A threshold switch is a thin layer of chalcogenide glass that conducts in one of two ways: barely (off) or well (on). It turns on when the voltage across it reaches a threshold, and turns off when its current falls below a holding value. Here one such switch is in series with a load resistor, with a small capacitance across the switch. The map comes from an idealised model with instantaneous switching and values typical of Ge-Sb-Te and its relatives. We follow this one switch as supply and load are changed slowly, starting at stop 1.

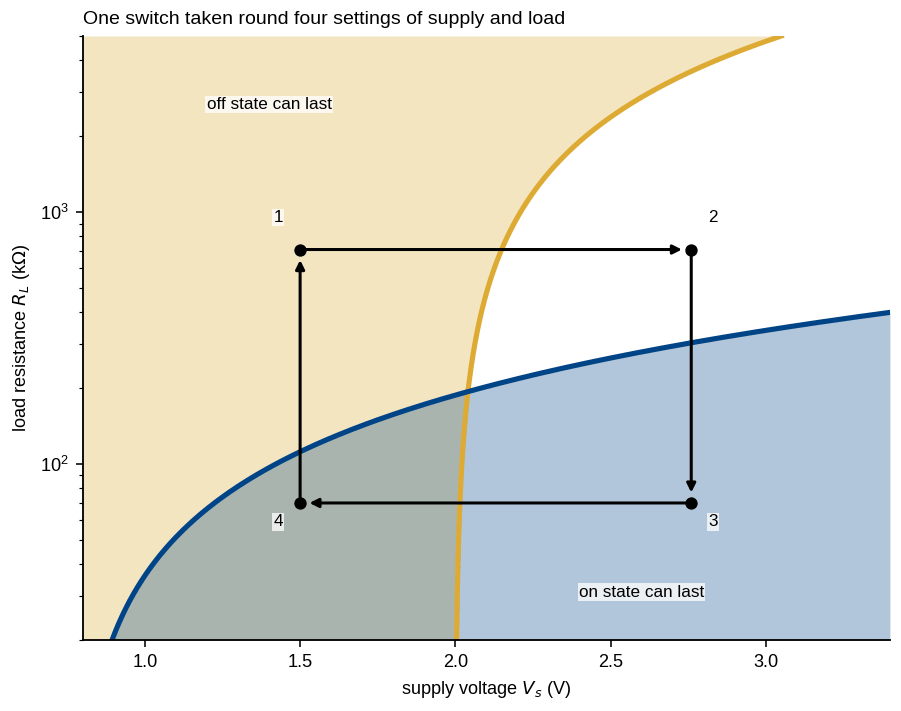

**The task**

Two regions carry no words: the white one and the grey-green one where the colours overlap.

1. Name what the switch does at each of the four stops.
2. The round trip crosses a coloured curve four times. At one crossing the switch does nothing new. Which one?
3. The two curves are set by two currents, the holding current and the leakage current at threshold. Which belongs to which curve, and how large is each?

**The line of reasoning**

*Stop 1.* The point lies in yellow alone. Only the off state can last here, so the switch is off, whatever its past.

*Stop 2.* On the way right, the switch leaves the yellow region without entering the blue one. In the white region neither state can last, so the switch must keep leaving whichever state it is in. While it is off, the capacitance charges until the threshold is reached. The switch turns on and drains the capacitance, but the load then supplies too little current to hold it on, so it turns off and charging begins again. Stop 2 is an oscillator running on a steady supply, with a period of about 5.5 ns.

*Stop 3.* Reducing the load resistance lets more current through. Below the blue curve, the next time the switch turns on it stays on. The oscillation ends, and it ends in the on state.

*Stop 4.* This is the stop that position alone cannot name. Both colours cover it, so both states can last, and the history has to decide. The switch arrived from stop 3, where it was on. On the way it crossed the yellow curve, but that crossing only made the off state *possible* again. Nothing pushed the switch out of the on state, so it is still on. This is the silent crossing.

*Back to stop 1.* Going up, the switch crosses the blue curve and loses the on state. It turns off, and the capacitance charges towards the supply voltage. That is 1.5 V, too low to reach the threshold, so the switch stays off and the loop closes.

The order is therefore **off, oscillating, on, on**.

**Which current draws which curve?**

On either curve, the switch is just at the edge of losing one state, with a fixed voltage across it and a fixed current through it. The supply must provide that voltage plus the drop across the load:

$$V_s = V_{\text{edge}} + I_{\text{edge}}R_L$$

Both borders are thus straight lines, bent only by the logarithmic axis, and the change in supply voltage divided by the change in load resistance is a current.

The blue curve limits the on state, so its current is the holding current. It meets the left side of the loop near 110 kΩ and the right side near 300 kΩ:

$$I_{\text{hold}} \approx \frac{2.76-1.50\ \text{V}}{300-110\ \text{k}\Omega} \approx 6.6\ \mu\text{A}$$

The yellow curve limits the off state, so its current is the leakage at threshold. It crosses the top side of the loop (710 kΩ) near 2.15 V and leaves the frame (5000 kΩ) near 3.05 V:

$$I_{\text{leak}} \approx \frac{3.05-2.15\ \text{V}}{5000-710\ \text{k}\Omega} \approx 0.21\ \mu\text{A}$$

The factor of about thirty between them is why the yellow curve stands almost upright in the lower half of the map. With so little current, a load of tens of kilohms takes hardly any voltage, and the foot of the curve shows the threshold voltage almost directly.

**Test the answer by turning round**

Now send the switch from stop 1 straight down to stop 4, against the arrows. It starts off, and crossing the blue curve merely allows the on state. It arrives at stop 4 *off*, with the same supply and the same load as before. The silent crossing has moved from the yellow curve to the blue one. At the other three stops the direction makes no difference.

So stop 4 stores one bit: which way the switch came. The bit survives only while current flows. Suppose the switch is on at stop 4 and the supply slowly sags. Follow a horizontal line left from the point until it meets the blue curve, and read the voltage below. If the supply dips past that value, the switch turns off, and restoring 1.5 V does not turn it on again. To write "on" once more at this load, the supply must rise past the yellow curve.

Timing: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
